Dear colleague,

The intrinsic density of a semiconductor with $M$ equivalent ellipsoidal conduction valleys is
\begin{equation}
n_i=\sqrt{N_cN_v}\,e^{-E_g/2kT},\qquad
N_c=2M\left(\frac{2\pi kT}{h^2}\right)^{3/2}\sqrt{m_1m_2m_3}.
\label{eq:ni}
\end{equation}
One assumption behind it is that each valley stays parabolic over the energies that thermal electrons occupy. Below I locate that assumption, derive the first correction when it is dropped, and evaluate the correction for a model of the $\beta$-Ga$_2$O$_3$ kind, with one isotropic valley at 600 K.

\textbf{Where the parabola enters.} Here $E_c$ and $E_v$ are the band edges, $E_g=E_c-E_v$ is the gap at the temperature $T$, $\mu$ is the Fermi level, and $E$ is the electron energy measured upward from $E_c$. Each orbital state holds two spins. In a valley with principal masses $m_1,m_2,m_3$, let $k_j$ be the wavevector components measured from the minimum, and define
\begin{equation}
w=\frac{\hbar^2}{2}\left(\frac{k_1^2}{m_1}+\frac{k_2^2}{m_2}+\frac{k_3^2}{m_3}\right).
\label{eq:w}
\end{equation}
This quantity labels ellipsoids in $k$ space. Scaling each $k_j$ by $\sqrt{m_j}$ turns the ellipsoids into spheres, and the count of states per volume becomes
\begin{equation}
\frac{2M}{(2\pi)^3}\,d^3k\;\longrightarrow\;
\frac{\sqrt2\,M\sqrt{m_1m_2m_3}}{\pi^2\hbar^3}\,\sqrt{w}\,dw .
\label{eq:count}
\end{equation}
So far nothing has been said about the energy of a state. If $E$ depends on $k$ through $w$, Boltzmann occupation gives
\begin{equation}
n=\frac{\sqrt2\,M\sqrt{m_1m_2m_3}}{\pi^2\hbar^3}\,
e^{-(E_c-\mu)/kT}\int_0^\infty\sqrt{w}\,e^{-E(w)/kT}\,dw .
\label{eq:n}
\end{equation}
The parabolic assumption is the replacement $E(w)=w$ in the exponent. The integral is then $\tfrac12\sqrt\pi\,(kT)^{3/2}$, and the prefactors combine to the $N_c$ of Eq.~\eqref{eq:ni}. The upper limit is a further premise: the dispersion is continued to all $k$. I keep it throughout.

For any other $E(w)$, the electron density is multiplied by
\begin{equation}
F=\frac{2}{\sqrt\pi\,(kT)^{3/2}}\int_0^\infty\sqrt{w}\,e^{-E(w)/kT}\,dw .
\label{eq:F}
\end{equation}
Thus $n=N_cF\,e^{-(E_c-\mu)/kT}$, while the holes obey $p=N_v\,e^{-(\mu-E_v)/kT}$. The effective density $N_v$ is an input that already contains the shape of the valence bands. Multiplying the two densities and setting $n=p$ gives
\begin{equation}
n_i=\sqrt{F}\,\sqrt{N_cN_v}\,e^{-E_g/2kT}.
\label{eq:niF}
\end{equation}
The square root has a direct meaning. If $F>1$, neutrality lowers the Fermi level by $\tfrac12kT\ln F$. This takes back half of the electrons' logarithmic gain and gives the holes the same logarithmic gain.

\textbf{The first correction.} Let the valley flatten above its minimum according to
\begin{equation}
E(1+\alpha E)=w,\qquad \alpha\ge0,
\label{eq:kane}
\end{equation}
with the same $\alpha$ in every valley. For small $w$ this means $E=w-\alpha w^2+\dots$, so a state at fixed $k$ is lowered by $\alpha w^2$. To first order in $\alpha$, its Boltzmann factor grows by the fraction $\alpha w^2/kT$. The average of $w^2$ with the weight $\sqrt{w}\,e^{-w/kT}$ is $\tfrac{15}{4}(kT)^2$. Hence
\begin{equation}
F=1+\frac{15}{4}\,\beta+O(\beta^2),\qquad \beta=\alpha kT,
\label{eq:first}
\end{equation}
and the intrinsic density becomes
\begin{equation}
n_i=\sqrt{N_cN_v}\,e^{-E_g/2kT}\left[1+\frac{15}{8}\,\alpha kT+O(\beta^2)\right].
\label{eq:nicorr}
\end{equation}
Neither $M$ nor the three masses appear in the bracket. At given $\alpha$ and $T$, one valley and six valleys have the same relative correction.

The size of the remainder can be bounded. Change the integration variable in Eq.~\eqref{eq:F} from $w$ to $x=E/kT$:
\begin{equation}
F=\frac{2}{\sqrt\pi}\int_0^\infty\sqrt{x}\,f(\beta x)\,e^{-x}\,dx,\qquad
f(y)=\sqrt{1+y}\,(1+2y).
\label{eq:Fx}
\end{equation}
The second derivative is
\begin{equation}
f''(y)=\frac{3}{2\sqrt{1+y}}+\frac{1}{4(1+y)^{3/2}} .
\label{eq:fpp}
\end{equation}
For $y\ge0$ it is positive and does not exceed its value $\tfrac74$ at $y=0$. Taylor's theorem therefore places $f(y)$ between $1+\tfrac52y$ and $1+\tfrac52y+\tfrac78y^2$. With the averages $\langle x\rangle=\tfrac32$ and $\langle x^2\rangle=\tfrac{15}{4}$ for the weight $\sqrt{x}\,e^{-x}$,
\begin{equation}
1+\frac{15}{4}\beta\;\le\;F\;\le\;1+\frac{15}{4}\beta+\frac{105}{32}\beta^2 .
\label{eq:bound}
\end{equation}

The dispersion of Eq.~\eqref{eq:kane} also permits a closed form. Integrating Eq.~\eqref{eq:Fx} by parts gives
\begin{equation}
F=\frac{4}{3\sqrt\pi}\int_0^\infty\left[x(1+\beta x)\right]^{3/2}e^{-x}\,dx .
\label{eq:parts}
\end{equation}
Put $z=1/(2\beta)$ and $s=1+2\beta x$, so that $x(1+\beta x)=\tfrac12z(s^2-1)$ and $dx=z\,ds$. The remaining integral is a modified Bessel function,
\begin{equation}
\int_1^\infty(s^2-1)^{3/2}e^{-zs}\,ds=\frac{3K_2(z)}{z^2},
\qquad\text{so}\qquad
F=\sqrt{\frac{2z}{\pi}}\;e^{z}K_2(z).
\label{eq:bessel}
\end{equation}

\textbf{A value for $\alpha$.} The correction needs a curvature parameter, and a two-band model supplies one. For each direction of $k$, let the conduction-edge state couple with strength $Pk$ to one valence state lying $E_g$ below it. Take $P$ to be real and independent of direction, and leave out all other couplings. Both states also carry the free-electron energy $\hbar^2k^2/2m_e$, where $m_e$ is the free-electron mass. The upper eigenvalue, measured from $E_c$, is
\begin{equation}
E=\frac{\hbar^2k^2}{2m_e}-\frac{E_g}{2}+\sqrt{\frac{E_g^2}{4}+P^2k^2}.
\label{eq:two}
\end{equation}
Let $m$ be the band-edge mass and $r=m/m_e$. The valley is isotropic, so $w=\hbar^2k^2/2m$ and the free-electron term equals $rw$. The requirement $E=w$ at lowest order fixes $P^2k^2=(1-r)E_g\,w$. Expanding one order further gives
\begin{equation}
E=w-\frac{(1-r)^2}{E_g}\,w^2+O(w^3),\qquad\text{hence}\qquad
\alpha=\frac{(1-r)^2}{E_g}.
\label{eq:alpha}
\end{equation}
Equations~\eqref{eq:kane} and~\eqref{eq:two} then agree through order $w^2$, which is the order that the first correction uses.

\textbf{The size at 600 K.} The model has $M=1$, an assumed mass ratio $r=$ 0.3, an assumed gap of 4.5 eV at this temperature, and an assumed valence density $N_v=$ 0.4 nm$^{-3}$. The numbers that follow belong to this model. The conduction density is $N_c=$ 0.0117 nm$^{-3}$. Equation~\eqref{eq:alpha} gives $\alpha=$ 0.109 eV$^{-1}$, and with $kT=$ 51.7 meV the expansion parameter is $\beta=$ 0.00563.

Three evaluations of the factor $F$ can be compared:
\begin{itemize}
\item first order, Eq.~\eqref{eq:first}: 1.02111;
\item closed form, Eq.~\eqref{eq:bessel}: 1.02122;
\item numerical integration of Eq.~\eqref{eq:F} with the unexpanded two-band energy of Eq.~\eqref{eq:two}: 1.02086.
\end{itemize}
With the closed form, the intrinsic density changes from 8.615 cm$^{-3}$ to 8.706 cm$^{-3}$. This is an increase of 1.06 percent.

Boltzmann occupation, the other approximation in Eq.~\eqref{eq:n}, does not blur this comparison. It exceeds the Fermi occupation of an electron state by the fraction $e^{-(E_c+E-\mu)/kT}$, which is at most $n_i/(N_cF)$. The corresponding bound for holes is $n_i/N_v$. In the model both bounds are smaller than $\beta^2$.

Since $\alpha$ rests on assumed inputs, it helps to turn the question round. For the density to rise by 10 percent at this temperature, Eq.~\eqref{eq:bessel} requires $\alpha=$ 1.04 eV$^{-1}$, which is 9.52 times the model's value.

\textbf{What it does to a gap extracted from data.} Suppose you know $n_i$, $N_c$ and $N_v$ at one temperature and solve the parabolic formula, Eq.~\eqref{eq:ni}, for the gap. Equation~\eqref{eq:niF} shows that the result is
\begin{equation}
E_g-kT\ln F=E_g-\frac{15}{4}\,\alpha(kT)^2+O(\alpha^2),
\label{eq:point}
\end{equation}
which is too small. Now suppose that you take the gap from a slope instead, with $E_g$ and $\alpha$ independent of temperature and $N_v\propto T^{3/2}$. Then
\begin{equation}
-2k\,\frac{d\ln(n_iT^{-3/2})}{d(1/T)}=E_g+\frac{15}{4}\,\alpha(kT)^2+O(\alpha^2),
\label{eq:slope}
\end{equation}
which is too large by the same first-order amount. The sign reverses because the correction to $\ln n_i$ grows in proportion to $T$, whereas the gap term $-E_g/2kT$ varies as $1/T$. In the model the shift is 1.09 meV each way, so the two readings of the same valley differ by 2.18 meV. To first order, the mean of the two readings is free of the nonparabolic shift.

The two readings depart from the true gap in opposite directions, almost as mirror images, and ever faster as the temperature rises. The curves show their deviations from $E_g$, calculated with the closed form of Eq.~\eqref{eq:bessel} and with $E_g=$ 4.5 eV and $\alpha=$ 0.109 eV$^{-1}$ held fixed; the slope is taken locally at each temperature, with $N_v\propto T^{3/2}$.

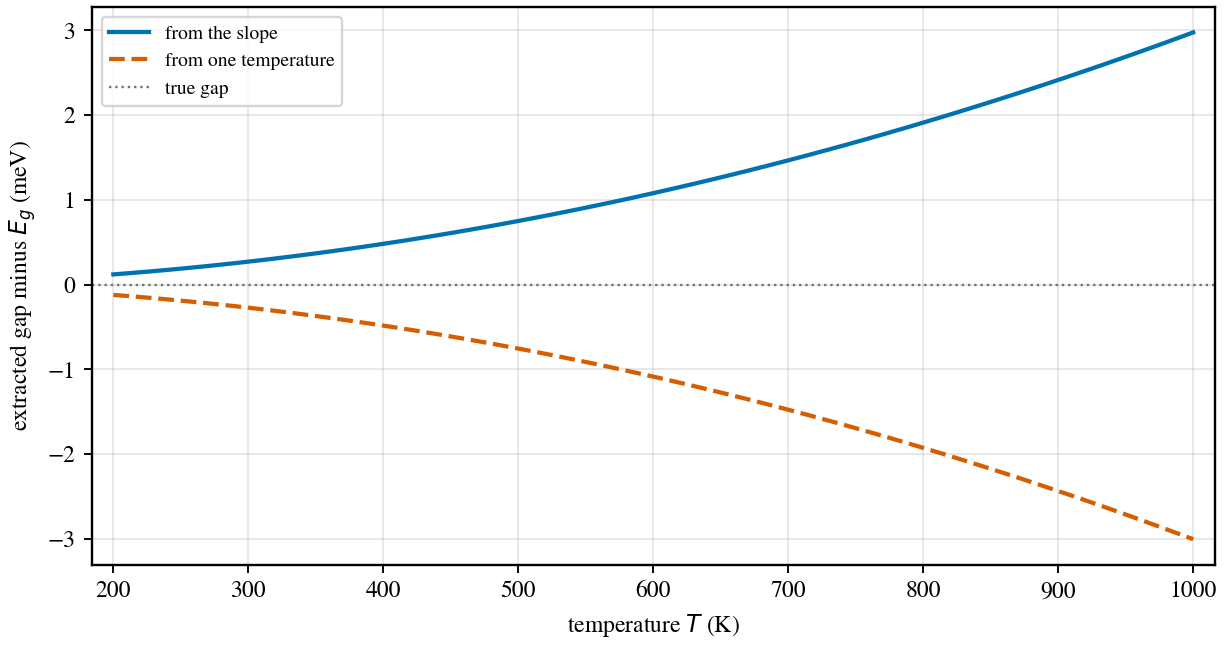

